The one-gap assumption in the energy-corrected sudden (ECS) scaling law

At the symbols. A rigid linear rotor with levels E_j = Bj(j+1) collides with a structureless partner at temperature T. The ECS law builds the inelastic rate coefficients from the base rates k(L→0):

k_ECS(j→j′) = (2j′+1) exp[(E_j − E_j>)/(k_B T)] Σ_L (2L+1) W_L {[24 + (ω_L τ)²]/[24 + (ω_j> τ)²]}² k(L→0).   (1)

Here j> is the larger of j and j′. The squared 3j symbol W_L = (j j′ L; 0 0 0)² vanishes unless |j − j′| ≤ L ≤ j + j′ and j + j′ + L is even. The collision time is τ = l_c/v, where l_c is an interaction length, v = √[8k_B T/(πμ)] the mean relative speed and μ the reduced mass. The energy ħω_j is the gap from level j to the next lower coupled level. Both odd and even L are taken to be coupled, so ω_j = 2Bj/ħ.

The assumption examined is that this one gap governs every downward transition out of j, however many levels the transition crosses.

At the premises. Four premises are kept throughout.

(a) The partner follows prescribed classical paths, all at speed v.

(b) Along a path the coupling is V(t) = ħ g(t) Σ_LM a_LM Y_LM. The Y_LM are spherical harmonics of the rotor axis, the numbers a_LM depend on the path, and the pulse g(t) is common to all paths and all L.

(c) The coupling is treated to first order, so j→j′ occurs in a single step.

(d) The path calculation supplies the downward rates, and detailed balance fixes the upward ones. From here on j > j′.

At the number 24. Take the pulse g(t) = (√6/τ) exp(−√24 |t|/τ). It has unit area and mean-square time τ²/12, as does a rectangular pulse of length τ. Its Fourier transform G and the adiabatic factor Ω are

G(ω) = ∫ g(t) exp(−iωt) dt = 24/[24 + (ωτ)²],   Ω(ω) = G(ω)².   (2)

At the 3j symbol. First-order perturbation theory gives the amplitude for jm→j′m′ as

−i G(ω_jj′) Σ_LM a_LM ⟨j′m′|Y_LM|jm⟩,   with ω_jj′ = (E_j − E_j′)/ħ.

Square its modulus, sum over m′ and average over m. By the Wigner–Eckart theorem and the orthogonality of the 3j symbols, the cross terms between different pairs L, M cancel, and each pair contributes Ω(ω_jj′)(2j′+1)W_L |a_LM|²/(4π). Integration over the impact parameter b gives

k(j→j′) = (2j′+1) Ω(ω_jj′) Σ_L W_L s_L,   (3)

where s_L = v ∫ 2πb db Σ_M |a_LM|²/(4π) does not depend on j or j′. For the transition L→0 a single term survives, with 3j factor 1/(2L+1), so

k(L→0) = Ω(ω_L0) s_L/(2L+1).   (4)

Where the assumption enters. It is used twice: ω_jj′ is replaced by ω_j in (3), and ω_L0 by ω_L in (4). Eliminating s_L then leaves the quotient Ω(ω_j)/Ω(ω_L) in each term. By (2) this is the squared brace of (1), and the downward ECS law follows.

At the exponential. Detailed balance reads

k(j′→j) = [(2j+1)/(2j′+1)] exp[(E_j′ − E_j)/(k_B T)] k(j→j′).

Since W_L is symmetric in j and j′, this yields (1) for upward transitions. It also shows that a relative correction to a downward rate applies unchanged to the reverse rate.

With the assumption dropped. Eliminating s_L between (3) and (4) as they stand gives

k(j→j′) = (2j′+1) Σ_L (2L+1) W_L [Ω(ω_jj′)/Ω(ω_L0)] k(L→0).   (5)

Let n = j − j′ be the size of the jump. In units of ω_1 = 2B/ħ the gaps in (1) are j and L, whereas those in (5) are

p = ω_jj′/ω_1 = n(2j − n + 1)/2,   q = ω_L0/ω_1 = L(L+1)/2.

Put ε = (ω_1 τ)²/24 and feed both laws with the same base rates. Term L of (5) is then term L of (1) multiplied by

R_L = {(1 + εj²)(1 + εq²)/[(1 + εp²)(1 + εL²)]}².

Let ⟨…⟩ denote the average over L in which each L is weighted by its share of the sum (1). The relative correction is

Δ = k/k_ECS − 1 = ⟨R_L⟩ − 1.   (6)

The first correction. Expansion in ε gives R_L = 1 − 2ε(p² − j² − q² + L²) + O(ε²). With q² − L² = L²(L−1)(L+3)/4, it follows that Δ = δ + O(ε²), where

δ = −2ε [p² − j² − ⟨L²(L−1)(L+3)⟩/4].   (7)

The part p² − j² lowers the rate, because the transition bridges a gap at least as wide as the one assigned to it. The averaged part raises the rate, because the same holds for the base transitions, whose damping has to be divided out.

Any even pulse of unit area, mean-square time τ²/12 and finite fourth moment has G = 1 − (ωτ)²/24 + O(τ⁴) when its shape is scaled with τ. Equation (7) therefore holds for all such pulses, while (6) belongs to the pulse of (2).

Two special cases. For j′ = 0 the single term has L = j and p = q, so Δ = 0 and both laws return their input. For n = 1 the gaps agree, p = j, and R_L reduces to [(1 + εq²)/(1 + εL²)]². Since q ≥ L, the correction to a one-level jump is positive or zero, and it depends on j through the weights alone.

At the order of the correction. Setting τ = 0 in the downward law (1) gives the sudden rate k_0, and

k_ECS/k_0 = 1 − 2ε(j² − ⟨L²⟩) + O(ε²).

The omitted term δ is thus of the same order in τ as the term that ECS retains. For large j at fixed n, with finitely many base rates, p/j tends to n, and the ratio of the omitted to the retained term tends to n² − 1. Matching the coefficient of τ² in this limit would require the length n l_c in (1). No single refitted length can then serve both n = 1 and n = 2.

The size, in a model of CO + H₂. Take masses of 28 amu for the rotor and 2 amu for the partner, which is treated as structureless, and T = 300 K. The assumed parameters are B/(hc) = 2 cm⁻¹ and l_c = 0.2 nm. The base rates are assumed to be k(L→0) = r^(L−1) k(1→0) for L = 1 to 4, with r = 0.5, and zero for higher L. The scale k(1→0) cancels in Δ. All results below are the model's.

These inputs give v = 1840 m/s, τ = 108 fs and ε = 2.78 × 10⁻⁴. The table lists Δ from (6) in percent, with the first correction δ from (7) in parentheses.

j | n = 1 | n = 2 | n = 3
5 | 0.28 (0.28) | -2.0 (-2.1) | -4.9 (-5.1)
10 | 0.27 (0.27) | -11.9 (-13.5) | -25.9 (-33.5)
20 | 0.27 (0.27) | -38.4 (-61.4) | -65.4 (-156.9)
30 | 0.27 (0.27) | -59.2 (-142.6) | -83.5 (-369.4)

At the parentheses. The series of R_L in ε converges when εp² and εL² are below 1. At j = 30, εp² is 0.968 for n = 2 and 2.10 for n = 3, the latter outside this range. In the three entries where δ lies below −100 %, the truncated factor 1 + δ would make the rate negative, so the size of the correction has to be read from Δ.

At the columns. One-level jumps draw on L = 1 and L = 3. Since R_1 = 1, their correction cannot exceed R_3 − 1 = 1.50 % at any j. For n = 2 and n = 3 the tabulated corrections are negative and grow in size with j. At j = 30 the ECS rate exceeds the rate (5) by a factor of 2.45 for n = 2 and 6.08 for n = 3. Summed over the four downward channels n = 1 to 4, dropping the one-gap assumption lowers the rate out of j = 30 by 36.2 %.

The relative correction Δ is plotted against j for n = 1, 2 and 3 at ε = 2.78 × 10⁻⁴ and r = 0.5, with smooth curves drawn through the integer levels. It stays close to zero for one-level jumps, whereas for n = 2 and n = 3 it falls steadily with j, remaining above the line at which the rate would vanish. The first correction δ, shown for n = 2, follows Δ at low j but then overstates the reduction and crosses that line.

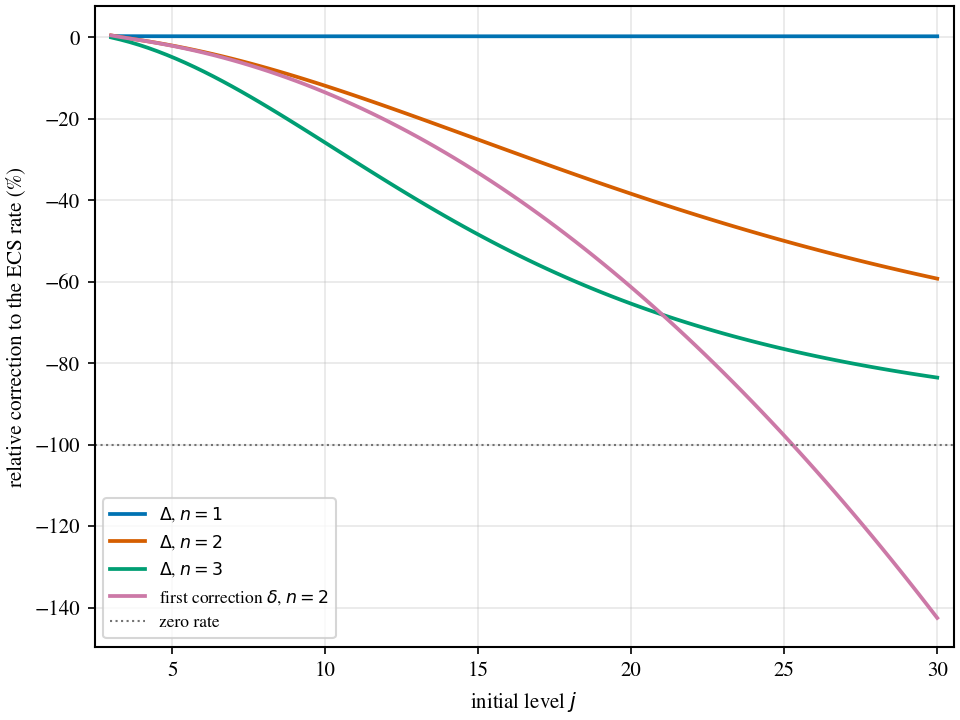

